Appendix: Channel cracking of a brittle cap on a perfectly plastic copper plate, solved with one displacement mode

1. Premises and conventions

A brittle SiCN cap of thickness h lies on a wide copper plate and carries a uniform tensile stress σ. A crack through the full thickness of the cap runs along y, and x is the distance from the crack plane into one of the two halves. The other half is its mirror image.

The model rests on five premises.

(a) The cap is linear elastic, and its stress is uniform through its thickness. Far behind the crack tip nothing varies along y, so the strain along y keeps its initial value. A strain change e along x then changes the stress along x by E′e, with E′ = E/(1 − ν²), where E is Young's modulus and ν is Poisson's ratio.

(b) The cap moves along x alone. Its displacement u(x) ≥ 0 points away from the crack and vanishes far from it.

(c) The copper carries shear alone and transmits it to a fixed base. It is rigid below the shear yield stress τ and flows at constant τ, so there is no elastic slip.

(d) The slip at each point grows from zero to its final value u(x) without reversal.

(e) The crack advances steadily: the fields around the tip move with it unchanged. The cap is held fixed far from the crack, so no external work is done.

The quantity sought is G_tip, the energy that reaches the crack tip per unit area of new crack, after the plastic dissipation in the copper has been subtracted.

2. The energy account

Behind the tip the cap stress is

s(x) = σ + E′ du/dx.

The stored energy per unit volume changes by σ(du/dx) + E′(du/dx)²/2. The copper dissipates τu per unit area of interface. For one half of the cap, and per unit length of crack, the sum of the stored-energy change and the dissipation is

Φ[u] = −σh u(0) + (E′h/2) ∫₀^∞ (du/dx)² dx + τ ∫₀^∞ u dx. (1)

The first term comes from integrating σh du/dx with u = 0 far away.

When the crack advances by dy, the moving tip region keeps its energy. The net effect is that a strip of intact cap of width dy is replaced by a cracked and relaxed strip of the same width. The energy left for the tip is −2Φ dy, and the new crack area is h dy. Hence

G_tip = −2Φ/h. (2)

The profile follows from equilibrium. A small variation δu changes Φ by

δΦ = −h s(0) δu(0) + ∫₀^∞ (τ − h ds/dx) δu dx. (3)

Stationarity in the slipped region therefore means two things: the crack face is free of stress, s(0) = 0, and the shear yield stress balances the gradient of the cap force, h ds/dx = τ.

3. The smallest model: one mode

Take a single mode with two unknowns, the face displacement a and the slip length b:

u(x) = a(1 − x/b)² for x < b, and u = 0 for x ≥ b. (4)

The two integrals in (1) are ∫(du/dx)² dx = 4a²/(3b) and ∫u dx = ab/3. The energy becomes a function of two numbers:

Φ(a, b) = −σha + 2E′ha²/(3b) + τab/3. (5)

Setting the derivative with respect to b to zero gives, for a > 0,

a = τb²/(2E′h).

Setting the derivative with respect to a to zero gives

σh = 4E′ha/(3b) + τb/3 = 2τb/3 + τb/3 = τb.

The solution is

b = σh/τ, a = σ²h/(2E′τ). (6)

The three terms of (5) are then −1/2, +1/6 and +1/6 in units of σ³h²/(E′τ). Their sum is Φ = −σ³h²/(6E′τ), and (2) gives

G_tip = σ³h/(3E′τ). (7)

The mode also satisfies the local force balance. Inserting (6) into the stress gives s(x) = τx/h for x < b. This stress is zero at the crack face, rises with the slope τ/h that yielding requires, and reaches σ at x = b. Beyond b the stress is uniform, so the interface carries no shear and the yield condition is met there as well. One mode thus solves the continuous problem.

4. Comparison with the general statement

The general statement admits every continuous profile u ≥ 0 that vanishes far away and has finite integrals in (1). Measure distance and displacement in the natural units of the problem:

ξ = xτ/(σh), u = [σ²h/(E′τ)] w(ξ).

Then Φ = [σ³h²/(E′τ)] P, with

P[w] = −w(0) + ½ ∫₀^∞ (w′)² dξ + ∫₀^∞ w dξ. (8)

In these units the solution (6) reads w*(ξ) = ½(1 − ξ)² for ξ < 1 and w* = 0 beyond. Its slope is −(1 − ξ) for ξ < 1. Integration by parts gives

∫₀^∞ w′ w*′ dξ = w(0) − ∫₀¹ w dξ,

and ½∫(w*′)² dξ = 1/6. Expanding the square of w′ − w*′ and using both relations yields

P[w] = −1/6 + ½ ∫₀^∞ (w′ − w*′)² dξ + ∫₁^∞ w dξ. (9)

Neither integral on the right can be negative. Both vanish together when w = w*, and for no other admissible profile. The minimum over all profiles is therefore −1/6, the value found with one mode. Equation (7) is the result of the full continuous model under premises (a) to (e).

5. What another mode would give

Equation (9) also shows what happens when the shape is chosen differently. Let w = q f(ξ/m), with f(0) = 1, an amplitude q and a length m. Define A = ∫(f′)² and B = ∫f, both taken over the argument of f from 0 to ∞. Then

P = −q + ½Aq²/m + Bqm.

For a fixed m < 1/B the best amplitude is q = m(1 − Bm)/A, which leaves P = −½m(1 − Bm)²/A. For m ≥ 1/B no positive amplitude lowers P below zero. The minimum over m lies at m = 1/(3B), where

P = −2/(27AB). (10)

The estimate of the tip energy from this shape is G_f = −2σ³hP/(E′τ), so that

G_f/G_tip = 4/(9AB). (11)

By (9) this ratio cannot exceed 1. For the family f = (1 − z)^p on 0 < z < 1, with f = 0 beyond and p > 1/2, the integrals are A = p²/(2p − 1) and B = 1/(p + 1). Equation (11) becomes

G_f/G_tip = 1 − (1 − 2/p)²/9. (12)

At p = 2 the ratio equals unity. A straight-line profile, p = 1, gives 0.889, because it makes the cap stress constant over the slip zone and so violates the local force balance. The exponential shape f = exp(−z) has A = 1/2 and B = 1 and also gives 0.889.

6. Two checks on the factor 1/3

The first check separates stored energy from dissipation. With s = τx/h, the stored energy released by both halves, per unit crack area, is

(1/E′) ∫₀^b (σ² − s²) dx = 2σ³h/(3E′τ).

The dissipation in the copper, per unit crack area, is

(2τ/h) ∫₀^b u dx = σ³h/(3E′τ).

Half of the released energy is spent in the copper and half reaches the tip. Leaving out the dissipation would double the result.

The second check unloads the crack faces gradually. Let the stress held on the faces fall from σ to s₀. The stress drop σ − s₀ takes the place of σ in (6), and the crack opening, twice the face displacement, is

δ(s₀) = (σ − s₀)²h/(E′τ).

The energy extracted at the faces per unit crack area is the integral of s₀ dδ as s₀ falls from σ to 0:

∫₀^σ s₀ · 2(σ − s₀)h/(E′τ) ds₀ = σ³h/(3E′τ).

It agrees with (7).

7. Numbers for a model cap

Consider a model cap of thickness h = 100 nm under a tension σ = 800 MPa. The crack runs along the centre line of a plate that is 20 µm wide. The assumed cap constants are E = 150 GPa and ν = 0.25, and the assumed shear yield stress of the copper is τ = 80 MPa. The numbers below belong to this model.

Plane-strain modulus E′: 160 GPa
Slip length b on each side: 1000 nm
Crack opening: 5 nm
Stored energy released: 2.67 J/m²
Dissipation in the copper: 1.33 J/m²
Energy reaching the tip, G_tip: 1.33 J/m²

The slip length is smaller than half the plate width, so the slip zone fits on the plate. The estimates from different mode shapes are:

Shape | G_f/G_tip | G_f in J/m²
f = 1 − z | 0.889 | 1.19
f = (1 − z)² | 1 | 1.33
f = (1 − z)⁴ | 0.972 | 1.30
f = exp(−z) | 0.889 | 1.19

Let the cap have an assumed fracture energy Γ = 3 J/m². Steady channelling requires G_tip = Γ, and (7) gives the critical tension

σ_c = (3E′τΓ/h)^(1/3). (13)

For the model cap σ_c is 1050 MPa. The tension of 800 MPa lies below it, so the channel does not advance. At σ_c the slip length would be 1310 nm, which also fits on the plate.

Equation (13) shows how the plate controls cracking: at fixed E′, Γ and h, halving the shear yield stress lowers the critical tension by the factor 0.794. A softer plate lets the cap relax over a greater length, and (7) shows that the energy reaching the tip rises in proportion to 1/τ even though the copper dissipates an equal amount.

The energy reaching the tip is compared with the fracture energy Γ = 3 J/m² for shear yield stresses of 40 and 80 MPa, as the tension σ varies at fixed h = 100 nm and E′ = 160 GPa. The curve for the softer plate is twice as high at every tension and meets Γ at 832 MPa, whereas the other meets it at 1050 MPa.

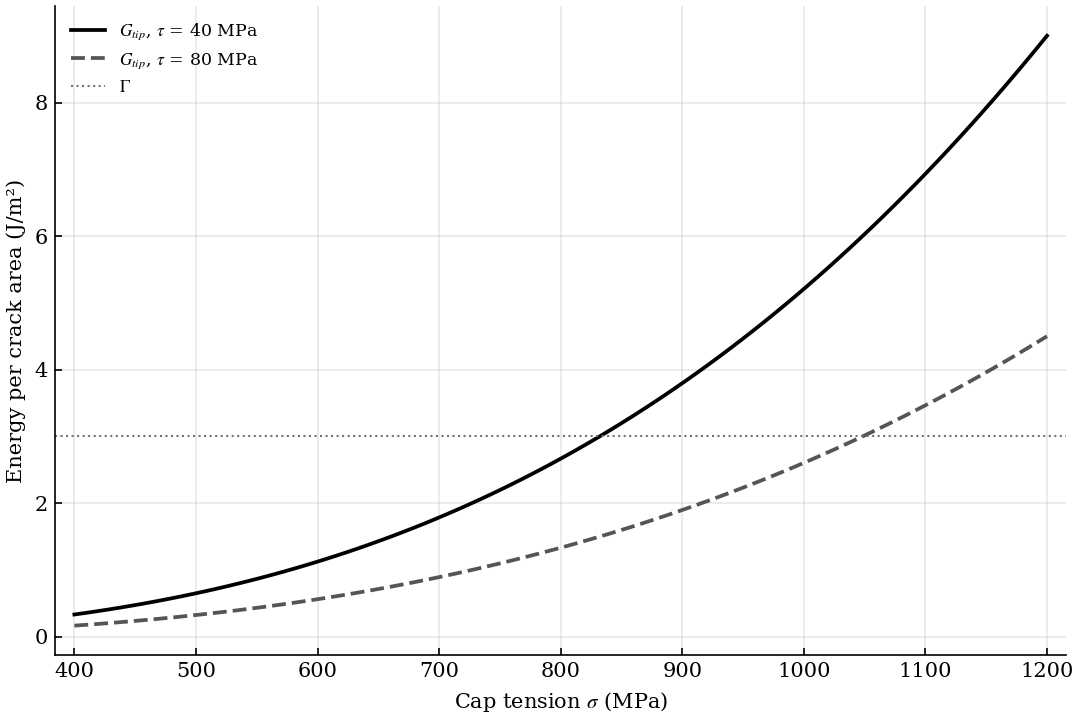

